Dear colleague,

The gate current $I_G$ and the substrate current $I_{\rm sub}$ of an n-channel transistor with drain current $I_D$ are linked by

$$\frac{I_G}{I_D}=B\left(\frac{I_{\rm sub}}{I_D}\right)^{\phi_b/\phi_i}, \tag{1}$$

where $\phi_b$ is the energy an electron needs to enter the gate oxide and $\phi_i$ is the energy it needs to ionise. The prefactor $B$ varies slowly with the channel field, in a sense made precise below. I derive (1) by counting lucky flights in the high-field region near the drain and then eliminating the field, so that you can relate the two currents without knowing it.

## Conventions and premises

All currents and fields are magnitudes, and $q>0$ is the elementary charge. The energies $\phi_i$ and $\phi_b$ are kinetic energies, measured from the conduction band edge in the channel, with $\phi_b>\phi_i$. The coordinate $x$ runs from the source side towards the drain. The premises are these.

1. The high-field region is $0<x<W$, with uniform field $E_m$. Electrons enter at $x=0$ with zero kinetic energy. Outside the region no lucky flights are counted.
2. Electrons move towards the drain. Along their path they suffer randomising collisions with probability $dx/\lambda$ in each element $dx$, independently of energy, position and earlier collisions. The length $\lambda$ is the mean free path. Each collision resets the kinetic energy to zero, and a new flight towards the drain starts there.
3. A flight that has an undisturbed path long enough to gain $\phi_i$ produces an electron-hole pair with probability $p_i$. A flight that has an undisturbed path long enough to gain $\phi_b$ delivers its electron to the gate with probability $p_b$. The number $p_b$ includes the chances that the electron does not ionise on the way, that it is turned towards the interface, and that it crosses the oxide.
4. Each pair sends one hole to the substrate contact. Counts are kept to lowest order in the two kinds of event: flights of secondary carriers, and changes in the sequence of flights after an event, are left out.
5. The region is long enough for injection, $qE_mW>\phi_b$.

In a series of bias points I let $E_m$ vary and hold $W$, $\lambda$, $p_i$, $p_b$, $\phi_i$ and $\phi_b$ fixed. For $\phi_b$ this means one value of the injection energy at all the points compared.

## The chance of one lucky flight

Let $P(s)$ be the probability that a flight has covered a distance $s$ without a collision. Premise 2 gives

$$P(s+ds)=P(s)\left(1-\frac{ds}{\lambda}\right),\qquad P(0)=1,$$

so $dP/ds=-P/\lambda$ and $P(s)=e^{-s/\lambda}$.

In the uniform field the electron gains the energy $qE_ms$ over the distance $s$. It therefore reaches an energy $\phi$ after the distance

$$d(\phi)=\frac{\phi}{qE_m}, \tag{2}$$

and the chance that a flight with enough room gets that far is

$$P(d)=e^{-d/\lambda}=\exp\left(-\frac{\phi}{q\lambda E_m}\right). \tag{3}$$

This is the lucky-electron factor. It belongs to one flight, whereas a terminal current collects the events of all flights. The next step counts them.

## How many lucky flights each electron makes

One flight starts at the entry, $x=0$. Every later flight starts at a collision. For independent collisions with density $1/\lambda$, the position of the $k$-th collision has the probability density

$$f_k(x)=\frac{1}{\lambda}\,\frac{(x/\lambda)^{k-1}}{(k-1)!}\,e^{-x/\lambda}.$$

Its factors are the probability of $k-1$ collisions before $x$, which follows the Poisson law, and the density $1/\lambda$ of a collision at $x$. The mean density of flight starts is the sum over $k$:

$$\sum_{k=1}^{\infty}f_k(x)=\frac{e^{-x/\lambda}}{\lambda}\sum_{n=0}^{\infty}\frac{(x/\lambda)^n}{n!}=\frac1\lambda .$$

A flight that starts at $x$ can reach the energy $\phi$ inside the region if $x+d\le W$. It then does so with the probability (3), because collisions beyond $x$ are independent of those before. The mean number of flights per entering electron that reach $\phi$ is thus

$$N(\phi)=e^{-d/\lambda}+\int_0^{W-d}\frac{dx}{\lambda}\,e^{-d/\lambda}
=M(\phi)\,e^{-d/\lambda}, \tag{4}$$

with

$$M(\phi)=1+\frac{W-d(\phi)}{\lambda}. \tag{5}$$

The factor $M$ is the mean number of flights that start early enough to reach $\phi$.

A second way of counting confirms (4). Write $N(W)$ for the count in a region of length $W$, with $N=0$ for $W<d$. The first flight contributes $e^{-d/\lambda}$. If its collision comes at $x=s$, the electron starts afresh in a region of length $W-s$. Hence

$$N(W)=e^{-d/\lambda}+\int_0^{W-d}\frac{ds}{\lambda}\,e^{-s/\lambda}\,N(W-s).$$

Insert (4) on the right and set $v=(W-d)/\lambda$ and $t=s/\lambda$. The integral becomes

$$e^{-d/\lambda}\int_0^{v}e^{-t}(1+v-t)\,dt=e^{-d/\lambda}\,v,$$

since $-(v-t)e^{-t}$ is an antiderivative of the integrand: its derivative is $e^{-t}+(v-t)e^{-t}$. The right-hand side adds up to $(1+v)e^{-d/\lambda}$, which is (4).

## From counts to terminal currents

Let $I_{\rm in}$ be the electron current that enters the region. Electrons arrive at the rate $I_{\rm in}/q$. By premises 3 and 4,

$$\frac{I_{\rm sub}}{I_{\rm in}}=p_iN(\phi_i),\qquad \frac{I_G}{I_{\rm in}}=p_bN(\phi_b).$$

The drain receives the entering electrons and the secondary ones, less those that go to the gate. Therefore

$$I_D=I_{\rm in}+I_{\rm sub}-I_G .$$

The relative difference between $I_D$ and $I_{\rm in}$ is of first order in the event numbers. Using $I_D$ in place of $I_{\rm in}$ in the two ratios changes them in second order, which premise 4 leaves out. With the abbreviations

$$S=\frac{I_{\rm sub}}{I_D},\qquad G=\frac{I_G}{I_D},\qquad u=\frac{\phi_i}{q\lambda E_m},\qquad r=\frac{\phi_b}{\phi_i},$$

and $M_i=M(\phi_i)$, $M_b=M(\phi_b)$, the two ratios are

$$S=p_iM_i\,e^{-u},\qquad G=p_bM_b\,e^{-ru}. \tag{6}$$

The second exponent is $ru$ because $\phi_b/(q\lambda E_m)=r\,\phi_i/(q\lambda E_m)$. Both events use the same field and the same mean free path, so one number $u$ enters both.

## Eliminating the field from the exponentials

Solve the first relation in (6) for the exponential:

$$e^{-u}=\frac{S}{p_iM_i}.$$

Both sides are positive, so they may be raised to the power $r$. Insertion into the second relation gives

$$G=p_bM_b\left(\frac{S}{p_iM_i}\right)^{r}=B\,S^{r},\qquad
B=\frac{p_bM_b}{(p_iM_i)^{r}}. \tag{7}$$

This is the law (1). Two consequences follow at once.

First, the exponent is a ratio of two energies. The mean free path has dropped out of it and remains in $B$, through $M_i$ and $M_b$.

Second, if you prefer currents to ratios, multiplication by $I_D$ gives

$$I_G=B\,I_{\rm sub}^{\,r}\,I_D^{\,1-r}.$$

Since $r>1$, the power of $I_D$ is negative. At equal $B$ and equal substrate current, the larger drain current goes with the smaller gate current. A plot of $I_G$ against $I_{\rm sub}$ without normalisation therefore mixes the change of $I_D$ into the slope.

## How slowly the prefactor varies

If the factors $M_i$ and $M_b$ were constants, $B$ would be constant and the logarithmic plot of $G$ against $S$ would be a straight line of slope $r$. They depend on the field through the distances (2), so I now compute the true local slope

$$s=\frac{d\ln G}{d\ln S}.$$

Equation (5) reads, in terms of $u$,

$$M_i=1+\frac W\lambda-u,\qquad M_b=1+\frac W\lambda-ru .$$

Hence $dM_i/du=-1$ and $dM_b/du=-r$, and (6) yields

$$\frac{d\ln S}{du}=-\left(1+\frac1{M_i}\right),\qquad
\frac{d\ln G}{du}=-r\left(1+\frac1{M_b}\right). \tag{8}$$

Both derivatives are negative. A stronger field means a smaller $u$, so both current ratios rise with the field. The quotient of the derivatives is the slope:

$$s=r\,\frac{1+1/M_b}{1+1/M_i}. \tag{9}$$

Subtract 1 from $s/r$ and use $M_i-M_b=(r-1)u$ to find the relative excess

$$\frac sr-1=\frac{M_i-M_b}{M_b(1+M_i)}=\frac{(r-1)\,u}{M_b(1+M_i)}. \tag{10}$$

The right-hand side is positive, so the local slope lies above $r$. The denominator in (9) exceeds 1, so $s$ lies below $r(1+1/M_b)$. Together,

$$r<s<r\left(1+\frac1{M_b}\right). \tag{11}$$

From $B=GS^{-r}$ we have $d\ln B/d\ln S=s-r$, and (11) bounds this by

$$0<\frac{d\ln B}{d\ln S}<\frac{r}{M_b}.$$

That is the precise meaning of "slowly varying". The logarithmic slope of the prefactor is smaller than that of the power law itself by more than the factor $M_b$. When $W-d(\phi_b)$ is many mean free paths, $M_b$ is large and the slope tends to $r=\phi_b/\phi_i$.

## What two bias points tell you

Suppose you have the two current ratios at a lower field, point 1, and at a higher field, point 2. Define the slope of the line through the two points in the logarithmic plot,

$$\bar s=\frac{\ln(G_2/G_1)}{\ln(S_2/S_1)}.$$

From (7), applied at each point,

$$\bar s=r+\frac{\ln(B_2/B_1)}{\ln(S_2/S_1)}. \tag{12}$$

Equation (12) also shows what happens if a premise on the probabilities is relaxed. The elimination leading to (7) was made at one field, so (7) still holds when $p_b$ differs between the points. With the other parameters unchanged, a change of $p_b$ by a factor $g$ shifts $\bar s$ by $\ln g/\ln(S_2/S_1)$. 

With fixed probabilities, $\bar s$ can be bounded. By Cauchy's mean value theorem, $\bar s$ equals the local slope (9) at some value of $u$ between the two points. The theorem applies because $\ln G$ and $\ln S$ are differentiable in $u$ and $d\ln S/du$ does not vanish. Between the points $M_b$ is larger than its value $M_{b1}$ at the lower field, because $d(\phi_b)$ shrinks as the field rises. So (11) gives

$$r<\bar s<r\left(1+\frac1{M_{b1}}\right),$$

or, solved for the injection energy,

$$\frac{\bar s\,\phi_i}{1+1/M_{b1}}<\phi_b<\bar s\,\phi_i. \tag{13}$$

The product of the measured slope and the ionisation energy is thus an upper bound on $\phi_b$ within the model, and the lower bound follows from an estimate of $M_{b1}$.

## A model transistor in numbers

Take a model n-channel transistor with an SiO$_2$ gate barrier. All its parameters are assumed: $\phi_b=$ 3.2 eV, $\phi_i=$ 1.3 eV, $\lambda=$ 8 nm, $W=$ 200 nm, $p_i=$ 0.1 and $p_b=$ 0.001. The two fields in the table are assumed as well. The exponent is

$$r=\frac{\phi_b}{\phi_i},\quad\text{with the value}$$

2.46. Equations (2), (5), (6) and (7) give the following values.

| Quantity | Point 1 | Point 2 |
|---|---|---|
| $E_m$ (V/cm) | 2.5 × 10⁵ | 3 × 10⁵ |
| $d(\phi_i)$ (nm) | 52 | 43.3 |
| $d(\phi_b)$ (nm) | 128 | 107 |
| $M_i$ | 19.5 | 20.6 |
| $M_b$ | 10 | 12.7 |
| $I_{\rm sub}/I_D$ | 0.00293 | 0.00914 |
| $I_G/I_D$ | 1.13 × 10⁻⁹ | 2.05 × 10⁻⁸ |
| $B$ | 0.00193 | 0.00214 |

At both points $d(\phi_b)$ is shorter than $W$, as premise 5 requires. At point 2 the drain current differs from the entering current by 0.91 percent of the latter, which is the first-order difference set aside in the current ratios.

From point 1 to point 2 the substrate ratio grows by the factor 3.12. The power law with constant $B$ turns this into a factor $(S_2/S_1)^r=$ 16.4 for the gate ratio. The full expressions (6) give 18.2. The quotient of the two is the change of the prefactor, $B_2/B_1=$ 1.11.

The slope through the two points is $\bar s=$ 2.55, which lies above $r$ by 3.7 percent. If you knew $\phi_i$ and $M_{b1}$ but not the barrier, (13) would place $\phi_b$ between 3.02 eV and 3.32 eV, an interval that contains the assumed 3.2 eV.

The local slope $s$ from (9) is plotted against the field $E_m$ for regions of length $W=$ 200 nm, 300 nm and 400 nm, with $\lambda=$ 8 nm, $\phi_b=$ 3.2 eV and $\phi_i=$ 1.3 eV held fixed. Each curve stays above $r=$ 2.46 and falls towards it as the field rises. At a given field, the longer region has the slope closer to $r$.

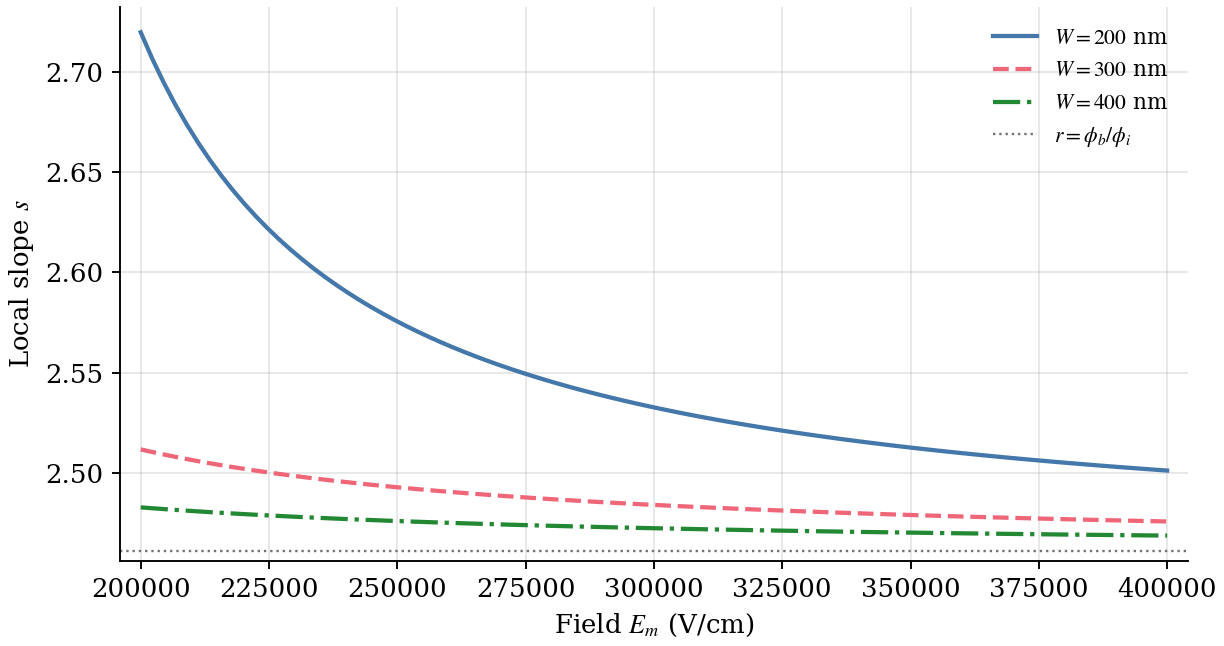

